# Appendix: Local-field factors from the energy of a modulated two-electron gas

## 1. Conventions and general relations

Take $N$ electrons of mass $m$ and charge $-e$ at zero temperature, with equal numbers of each spin, in a periodic cube of volume $\Omega=L^3$ with a uniform neutralising background. The density is $n=N/\Omega$, and the Coulomb interaction has the Fourier transform $v=e^2/(\epsilon_0q^2)$ in SI units. The ground state, of energy $E_0$, is taken to be nondegenerate, with and without the interaction. For a nonzero wave vector $\mathbf q$ allowed by the box, add one of the perturbations

$$
V_+=2h\sum_i\cos(\mathbf q\cdot\mathbf r_i),\qquad V_-=2h\sum_i s_i\cos(\mathbf q\cdot\mathbf r_i). \tag{1}
$$

The amplitude $h$ is an energy, and $s_i=+1$ or $-1$ for spin up or down. The potential $V_+$ couples to the density $n_\uparrow+n_\downarrow$, and the staggered field $V_-$ couples to the spin density $n_\uparrow-n_\downarrow$.

The static responses $\chi_\pm$ are defined by writing the first-order change of the respective density as $2\chi_\pm h\cos(\mathbf q\cdot\mathbf r)$, so that both are negative. The Hellmann–Feynman theorem then gives $dE/dh=2\Omega\chi_\pm h$ to first order. A translation by half a wavelength reverses $h$ and leaves the unperturbed Hamiltonian unchanged, so $E$ is even in $h$:

$$
\frac{E(h)-E_0}{N}=\frac{\chi_\pm h^2}{n}+O(h^4). \tag{2}
$$

Let $\chi_0$ be the response of the same $N$ electrons in the same box without interaction. It is common to both channels, because the two spin populations then respond independently. The local-field factors are defined by $1/\chi_+=1/\chi_0-v(1-G_+)$ and $1/\chi_-=1/\chi_0+vG_-$. With the positive numbers $A_\pm=1/(v|\chi_\pm|)$ and $A_0=1/(v|\chi_0|)$, these definitions read

$$
\begin{aligned}
G_+&=1+\frac1v\left(\frac1{\chi_+}-\frac1{\chi_0}\right)=1+A_0-A_+,\\
G_-&=\frac1v\left(\frac1{\chi_-}-\frac1{\chi_0}\right)=A_0-A_-.
\end{aligned} \tag{3}
$$

Suppose that the energies yield the estimate $\chi_\pm+\delta\chi_\pm=\chi_\pm(1+\eta)$, with $\eta>-1$, while $\chi_0$ is known. Equation (3) turns this into the error

$$
\delta G_\pm=A_\pm\frac{\eta}{1+\eta},\qquad |\delta G_\pm|\simeq A_\pm|\eta|=\frac{|\delta\chi_\pm|}{v\chi_\pm^2}, \tag{4}
$$

where the second form holds to first order in $\eta$. Thus $A_\pm$ converts a relative error of the response into an absolute error of $G_\pm$.

## 2. Two electrons in three plane waves

Two electrons are the fewest that interact. The plane waves $0,\pm\mathbf q$ are the smallest set that contains the lowest orbital and the orbitals to which the cosine couples it. The model is the Hamiltonian for $N=2$ projected onto this set. It has nine states $|k,k'\rangle$, where the first label is the wave vector of the spin-up electron and the second that of the spin-down electron.

Define

$$
E_q=\frac{\hbar^2q^2}{2m},\qquad u=\frac{v}{\Omega},\qquad \lambda=\frac{u}{E_q} .
$$

A momentum transfer $\pm\mathbf q$ between the electrons has the matrix element $u$, and a transfer $\pm2\mathbf q$ has $u/4$. The background cancels the zero-transfer term, and a constant that does not depend on $h$ is dropped.

At $h=0$ total momentum is conserved, which sorts the nine states as follows.

- The states $|q,q\rangle$ and $|{-q},-q\rangle$ have the energy $2E_q$.
- The sum and the difference of $|q,0\rangle$ and $|0,q\rangle$ have the energies $E_q+u$ and $E_q-u$, and likewise for $-q$.
- The difference of $|q,-q\rangle$ and $|{-q},q\rangle$ has the energy $2E_q-u/4$.
- The states $|1\rangle=|0,0\rangle$ and $|2\rangle=(|q,-q\rangle+|{-q},q\rangle)/\sqrt2$ have the diagonal energies $0$ and $2E_q+u/4$, and are coupled by $\sqrt2\,u$.

Write the lower eigenstate of the last pair as

$$
|\Psi_0\rangle=\frac{|1\rangle-\sqrt2\,t\,|2\rangle}{\sqrt{1+2t^2}} .
$$

The first row of the eigenvalue equation gives $E_0=-2ut$, and the second gives

$$
\frac1\lambda=\frac1{2t}-t-\frac18,\qquad t=\frac{\sqrt{(1+\lambda/8)^2+2\lambda^2}-(1+\lambda/8)}{2\lambda}. \tag{5}
$$

Since $\lambda$ is positive, $0<t<1/\sqrt2$. The trace fixes the upper eigenvalue of the pair as $E_1=2E_q+u/4-E_0$. The gaps from $E_0$ to the levels $E_q\pm u$ are

$$
\Delta_\pm=E_q\pm u-E_0=u\left(\frac1{2t}+t-\frac18\pm1\right). \tag{6}
$$

The inequality $1/(2t)+t\ge\sqrt2$ gives $\Delta_-\ge u(\sqrt2-9/8)>0$. The levels $E_q+u$, $2E_q-u/4$ and $2E_q$ lie above $E_q-u$, so $\Psi_0$ is the nondegenerate ground state for every $\lambda>0$, as Section 1 requires.

## 3. The energy in the field

Within the three plane waves, $2\cos(\mathbf q\cdot\mathbf r)$ maps $|0\rangle$ to $|q\rangle+|{-q}\rangle$ and maps each of $|{\pm q}\rangle$ to $|0\rangle$. Repeated action of $V_\pm$ on $|1\rangle$ and $|2\rangle$ therefore generates two more states,

$$
|3\rangle=\tfrac12\big(|q,0\rangle+|{-q},0\rangle\pm|0,q\rangle\pm|0,-q\rangle\big),\qquad
|4\rangle=\tfrac1{\sqrt2}\big(|q,q\rangle+|{-q},-q\rangle\big).
$$

Here and below the upper sign belongs to the density channel and the lower sign to the staggered field. The four states span an invariant subspace, in which

$$
H_\pm=\begin{pmatrix}
0&\sqrt2\,u&2h&0\\
\sqrt2\,u&2E_q+u/4&\pm\sqrt2\,h&0\\
2h&\pm\sqrt2\,h&E_q\pm u&\pm\sqrt2\,h\\
0&0&\pm\sqrt2\,h&2E_q
\end{pmatrix}. \tag{7}
$$

The field couples $|3\rangle$ to $\Psi_0$ with the element $a_\pm h$, and to the state of energy $E_1$ with the element $b_\pm h$. Rotating the pair $|1\rangle,|2\rangle$ preserves the sum of the squared couplings, so

$$
a_\pm^2=\frac{4(1\mp t)^2}{1+2t^2},\qquad b_\pm^2=6-a_\pm^2 . \tag{8}
$$

Put $w=E(h)-E_0$. In the rotated basis every off-diagonal element involves $|3\rangle$, and elimination of the other three amplitudes gives the secular equation

$$
w=-\frac{a_\pm^2h^2}{\Delta_\pm-w-h^2B_\pm(w)},\qquad
B_\pm(w)=\frac{b_\pm^2}{E_1-E_0-w}+\frac{2}{2E_q-E_0-w}. \tag{9}
$$

Two iterations from $w=0$ give the branch that starts at the ground state:

$$
w=-\frac{a_\pm^2h^2}{\Delta_\pm}\left[1-\kappa_\pm h^2+O(h^4)\right],\qquad
\kappa_\pm=\frac1{\Delta_\pm}\left[\frac{a_\pm^2}{\Delta_\pm}-B_\pm(0)\right]. \tag{10}
$$

This has the form of Eq. (2), with the quartic term now known in closed form.

## 4. The local-field factors

Equation (2) states that $w=\Omega\chi_\pm h^2$ to second order. Without interaction $a_\pm^2=4$ and $\Delta_\pm=E_q$. With $n=2/\Omega$, comparison with Eq. (10) gives

$$
\chi_\pm=-\frac{a_\pm^2}{\Omega\Delta_\pm},\qquad \chi_0=-\frac{2n}{E_q},\qquad
A_\pm=\frac{\Delta_\pm}{u\,a_\pm^2},\qquad A_0=\frac1{4\lambda}. \tag{11}
$$

Insert Eqs. (5), (6) and (8) into these expressions. Each of $A_0$, $A_+$ and $A_-$ begins with the term $1/(8t)$, which cancels in the differences of Eq. (3) and leaves

$$
G_+=\frac{16-82t+33t^2-24t^3}{32(1-t)^2},\qquad
G_-=\frac{16-22t+t^2-24t^3}{32(1+t)^2}. \tag{12}
$$

At weak coupling $t=\lambda/2+O(\lambda^2)$, so

$$
G_+=\frac12-\frac{25}{32}\lambda+O(\lambda^2),\qquad G_-=\frac12-\frac{27}{32}\lambda+O(\lambda^2). \tag{13}
$$

In terms of the plasma frequency, $\omega_p^2=ne^2/(\epsilon_0m)$, the free-electron term is

$$
A_0=\frac{E_q}{2nv}=\left(\frac{E_q}{\hbar\omega_p}\right)^2\propto q^4 . \tag{14}
$$

At fixed density, large $q$ therefore means small $\lambda$. In this limit $G_\pm\to1/2$, and Eq. (3) gives $A_\pm/A_0\to1$. The local-field factor is then a finite difference of two terms that grow as $q^4$, and by Eq. (4) its error at fixed $\eta$ grows as $q^4$ too.

## 5. Numbers for a model metal

Assume a model metal with the density parameter $r_s$ = 4, defined by $1/n=\tfrac{4\pi}{3}(r_sa_0)^3$ with $a_0$ the Bohr radius. Take $\mathbf q$ along a cube edge, with $q=2\pi j/L$ and $j$ a positive integer; each $j$ defines its own three-wave model. With the Fermi wave number $k_F=(3\pi^2n)^{1/3}$,

$$
L=\left(\frac{8\pi}{3}\right)^{1/3}r_sa_0,\qquad \lambda=\frac{L}{2\pi^3a_0\,j^4},\qquad \frac{q}{2k_F}=\left(\frac\pi6\right)^{1/3}j .
$$

The box edge is 0.430 nm and $\hbar\omega_p$ is 5.89 eV. For $j=1$ the energy scales are $E_q$ = 8.14 eV and $u$ = 1.07 eV, and $t$ = 0.0639. The interaction raises the spin response to 1.27 times $\chi_0$ and lowers the density response to 0.757 times $\chi_0$.

The table lists Eqs. (11) and (12), together with the error from the first form of Eq. (4) for a response overestimated in magnitude by $\eta$ = 0.01.

| $j$ | $q/k_F$ | $\lambda$ | $G_+$ | $G_-$ | $A_-$ | $\delta G_-$ |
|---|---|---|---|---|---|---|
| 1 | 1.61 | 0.13100 | 0.3883 | 0.4028 | 1.51 | 0.015 |
| 2 | 3.22 | 0.00819 | 0.4936 | 0.4931 | 30.04 | 0.297 |
| 3 | 4.84 | 0.00162 | 0.4987 | 0.4986 | 154.08 | 1.526 |
| 4 | 6.45 | 0.00051 | 0.4996 | 0.4996 | 488.03 | 4.832 |

Doubling $q$ from $j=2$ to $j=4$ multiplies the error by 16.25, against 16 for a pure fourth power. At $j=3$ the error already exceeds $G_-$ itself.

The factor $G_-$ is compared in the figure with its own error $\delta G_-$ as a function of $q/k_F$, at $r_s$ = 4 and $\eta$ = 0.01; the curves treat $j$ as continuous, and the points mark the wave vectors allowed by the box. While $G_-$ levels off at $1/2$, the error approaches the pure $q^4$ law obtained by replacing $A_-$ with $A_0$ in Eq. (4), and it overtakes $G_-$ between $j=2$ and $j=3$.

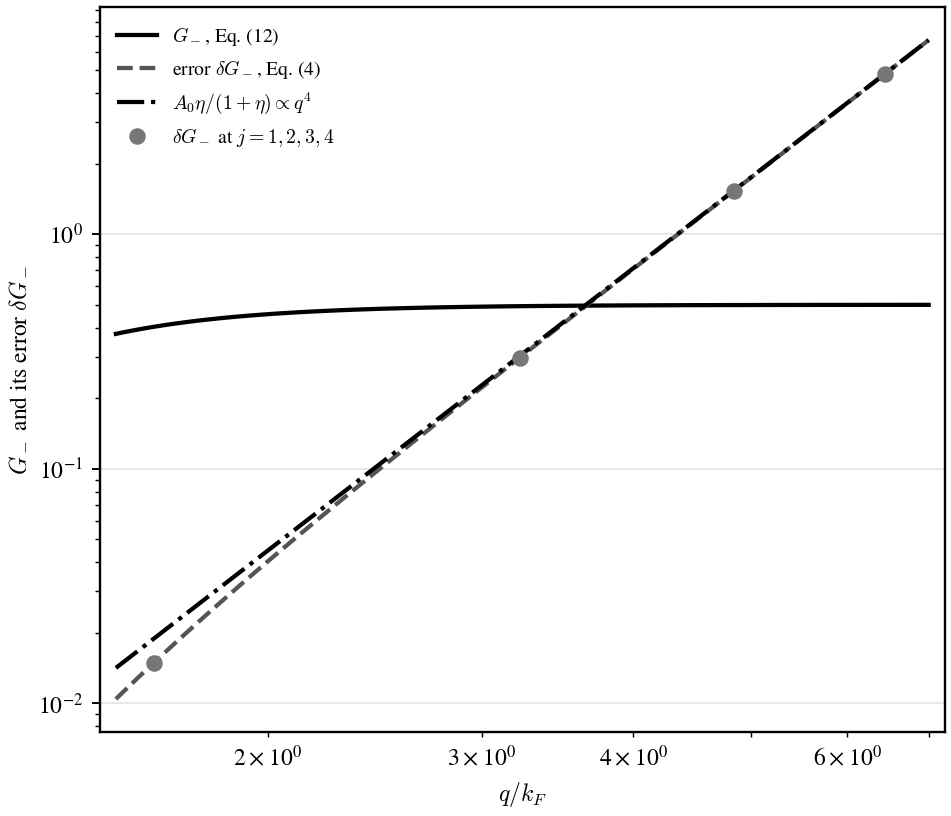

### Error from a finite amplitude

An energy computed at one amplitude gives the estimate $w/(\Omega h^2)$ for $\chi_-$. By Eq. (10) its relative error is $\eta=-\kappa_-h^2+O(h^4)$, and Eq. (4) gives

$$
\delta G_-=-A_-\kappa_-h^2+O(h^4). \tag{15}
$$

For $j=1$ the coefficient $\kappa_-$ is 0.0571 eV$^{-2}$. It is positive, so a small finite staggered field lowers the extracted value below $G_-$ = 0.4028. In the next table $w$ comes from the lowest eigenvalue of Eq. (7), the third column applies Eq. (3) to the resulting estimate, and the fourth is the prediction of Eq. (15).

| $h$ (eV) | $w/N$ (meV) | extracted $G_-$ | $G_--A_-\kappa_-h^2$ |
|---|---|---|---|
| 0.2 | −12.43 | 0.3994 | 0.3994 |
| 0.4 | −49.39 | 0.3892 | 0.3891 |
| 0.8 | −192.6 | 0.3500 | 0.3479 |

### Error from uncertain energies

Let the energy difference per electron, $w/N$, be uncertain by at most $\sigma$. By Eq. (2) this contributes up to $n\sigma/(|\chi_-|h^2)$ to $|\eta|$. To lowest order in both contributions, and for $\kappa_->0$,

$$
|\delta G_-|\le A_-\left(\kappa_-h^2+\frac{n\sigma}{|\chi_-|h^2}\right).
$$

The bound is smallest when its two terms are equal, which gives the best amplitude and the corresponding bound:

$$
h_*=\left(\frac{n\sigma}{|\chi_-|\kappa_-}\right)^{1/4},\qquad
\delta G_*=2A_-\sqrt{\frac{\kappa_-n\sigma}{|\chi_-|}} . \tag{16}
$$

For $j=1$ and $\sigma$ = 0.1 meV, these are $h_*$ = 0.274 eV and $\delta G_*$ = 0.013.

As $\lambda\to0$, Eqs. (10) and (11) give $\kappa_-E_q^2\to2$ and $n/(|\chi_-|E_q)\to1/2$. The large-$q$ growth of the error thus depends on what is held fixed. It is $q^4$ at fixed relative error $\eta$. At fixed $\sigma$ with the amplitude $h_*$, the bound tends to $2A_0\sqrt{\sigma/E_q}\propto q^3$.

## 6. Comparison with the infinite gas

The free response of the infinite three-dimensional gas is the Lindhard function,

$$
\chi_L=-\frac{mk_F}{\pi^2\hbar^2}F(x),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|,\qquad x=\frac{q}{2k_F}.
$$

With $A_0$ given by Eq. (14) at the same density,

$$
A_L=\frac1{v|\chi_L|}=\frac{A_0}{3x^2F(x)} . \tag{17}
$$

For $x\to0$, $F\to1$ and $A_L\propto q^2$. For large $x$, $3x^2F=1+1/(5x^2)+O(x^{-4})$, so $A_L/A_0\to1$. In the infinite gas Eq. (3) reads $A_-=A_L-G_-$ and $A_+=A_L+1-G_+$. Provided that $G_\pm/q^4\to0$, its error at fixed $\eta$ therefore follows the $q^4$ law for $q\gg2k_F$, with the same coefficient as in the two-electron model.

The choice of free response in Eq. (3) controls the leading finite-size term at weak coupling. For finite $N$ and a nondegenerate free ground state, perturbation theory gives $\chi_\pm=\chi_0+O(e^2)$. Since $v\propto e^2$, the factors $G_\pm$ formed with the finite-$N$ response $\chi_0$ have finite limits as $e^2\to0$, which Eq. (13) shows for the model. Combining the finite-$N$ response $\chi_\pm$ with $\chi_L$ instead adds to both factors the term

$$
D=\frac1v\left(\frac1{\chi_0}-\frac1{\chi_L}\right). \tag{18}
$$

This term is a size effect of free electrons divided by $v$. It diverges as $1/e^2$ wherever $\chi_0\ne\chi_L$, and the use of the finite-$N$ response removes it.

In the model, Eqs. (17) and (18) give

$$
D=A_0\left[\frac1{3x^2F(x)}-1\right],
$$

which is proportional to $1/r_s$ at fixed $j$ and behaves as $-A_0/(5x^2)\propto-q^2$ at large $q$. At the assumed density, $D$ is −0.589 for $j=1$, −2.61 for $j=2$ and −5.51 for $j=3$. For $j=1$ the Lindhard reference would turn the model's $G_-$ = 0.403 into −0.187, reversing its sign even with error-free energies.